# Drying after flow stops: the planarization limit

**System.** Novolac resist over polysilicon lines of height $d$ = 500 nm. Flow freezes while the film's top is flat.

**Premises**

- At the freeze, the solids volume fraction is $\varphi$ everywhere in the film.
- Afterwards each column of film shrinks vertically, with no lateral exchange. The volume of its solids is conserved.
- Drying ends at a uniform solids fraction $s$, with $\varphi \le s \le 1$. Complete drying is $s=1$.

**Notation.** $h$: film thickness above the line at the freeze. $\Delta$: final surface height over the line minus that over the space. $P = 1-\Delta/d$: degree of planarization.

## Result

At the freeze the film is $h$ thick over the line and $h+d$ thick over the space. Conserved solids multiply each thickness by $\varphi/s$. Final surface heights above the substrate:

$$z_\text{line} = d + \frac{\varphi}{s}h, \qquad z_\text{space} = \frac{\varphi}{s}(h+d).$$

Subtract:

$$\Delta = \left(1-\frac{\varphi}{s}\right)d, \qquad P = \frac{\varphi}{s}.$$

For complete drying, $\Delta=(1-\varphi)d$ and $P=\varphi$.

## Question

Base case: assumed $\varphi$ = 0.7, assumed $h$ = 1000 nm, and $s=1$. How does $\Delta$ respond to each change below, made alone? The new values are assumed too.

- **A.** Flow freezes later, at $\varphi$ = 0.8.
- **B.** The lines are lower, $d$ = 400 nm.
- **C.** The film is thicker at the freeze, $h$ = 1500 nm.
- **D.** Drying stops early, at $s$ = 0.9.

## Reasoning

The step comes from the extra depth $d$ of film over the space: that extra film shrinks, and the line beside it does not.

- **A.** Less solvent is left to lose after the freeze. The extra film shrinks less, so $\Delta$ falls and $P$ rises.
- **B.** There is less extra film, shrinking by the same fraction. $\Delta$ falls in proportion to $d$, so $P$ stays.
- **C.** The added layer is equally thick over line and space. Both surfaces end higher by the same amount, so $\Delta$ and $P$ stay.
- **D.** Retained solvent keeps part of the volume. The extra film shrinks less, so $\Delta$ falls and $P$ rises.

## Calculation

Base step: $\Delta_0=(1-\varphi)d$ = 150 nm. With primes for changed values, the shifts $\delta\Delta=\Delta-\Delta_0$ are:

- **A.** $\delta\Delta = -(\varphi'-\varphi)\,d$
- **B.** $\delta\Delta = (1-\varphi)(d'-d)$
- **C.** $\delta\Delta = 0$; both surfaces rise by $\varphi(h'-h)$ = 350 nm
- **D.** $\delta\Delta = -\varphi d\left(\dfrac{1}{s}-1\right)$

| Case | $\Delta$ (nm) | $\delta\Delta$ (nm) | $P$ |
|---|---:|---:|---:|
| Base | 150 | 0 | 0.700 |
| A | 100 | −50 | 0.800 |
| B | 120 | −30 | 0.700 |
| C | 150 | 0 | 0.700 |
| D | 111 | −38.9 | 0.778 |

The signs agree with the reasoning. B lowers the step without improving $P$; A and D improve both. In case D the gain lasts as long as the solvent stays: if drying later continues to $s=1$ under the same premises, the step returns to $\Delta_0$.

The final step falls linearly as the solids fraction at the freeze rises, on all three lines. They show $\Delta$ against $\varphi$ for complete drying over lines of height $d$ = 500 nm and 400 nm, and for drying that stops at $s$ = 0.9 with $d$ = 500 nm. Case A moves down the base line from one vertical mark to the other, while B and D drop to the other two lines at the base value of $\varphi$.

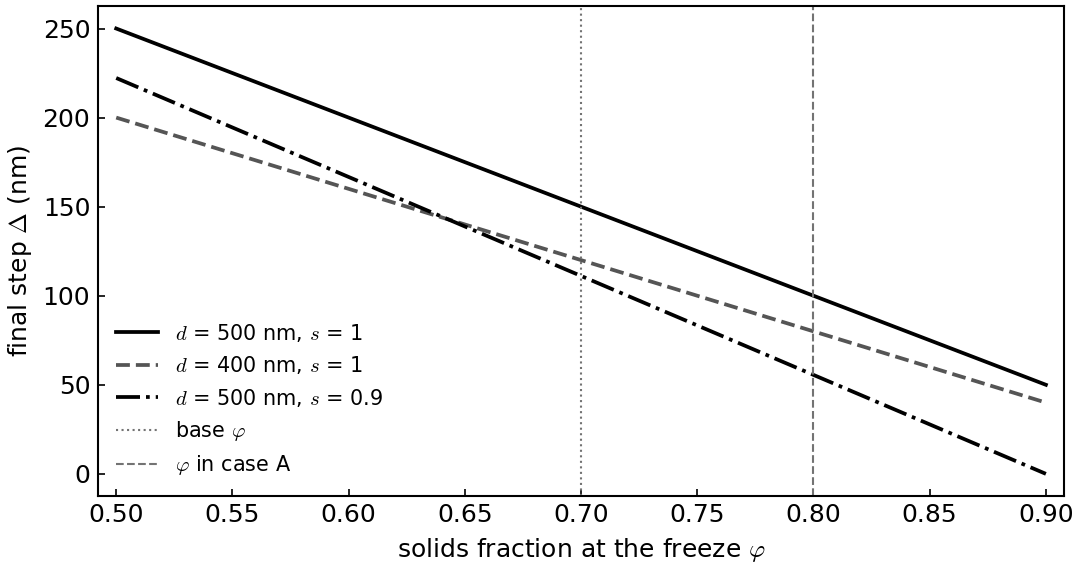

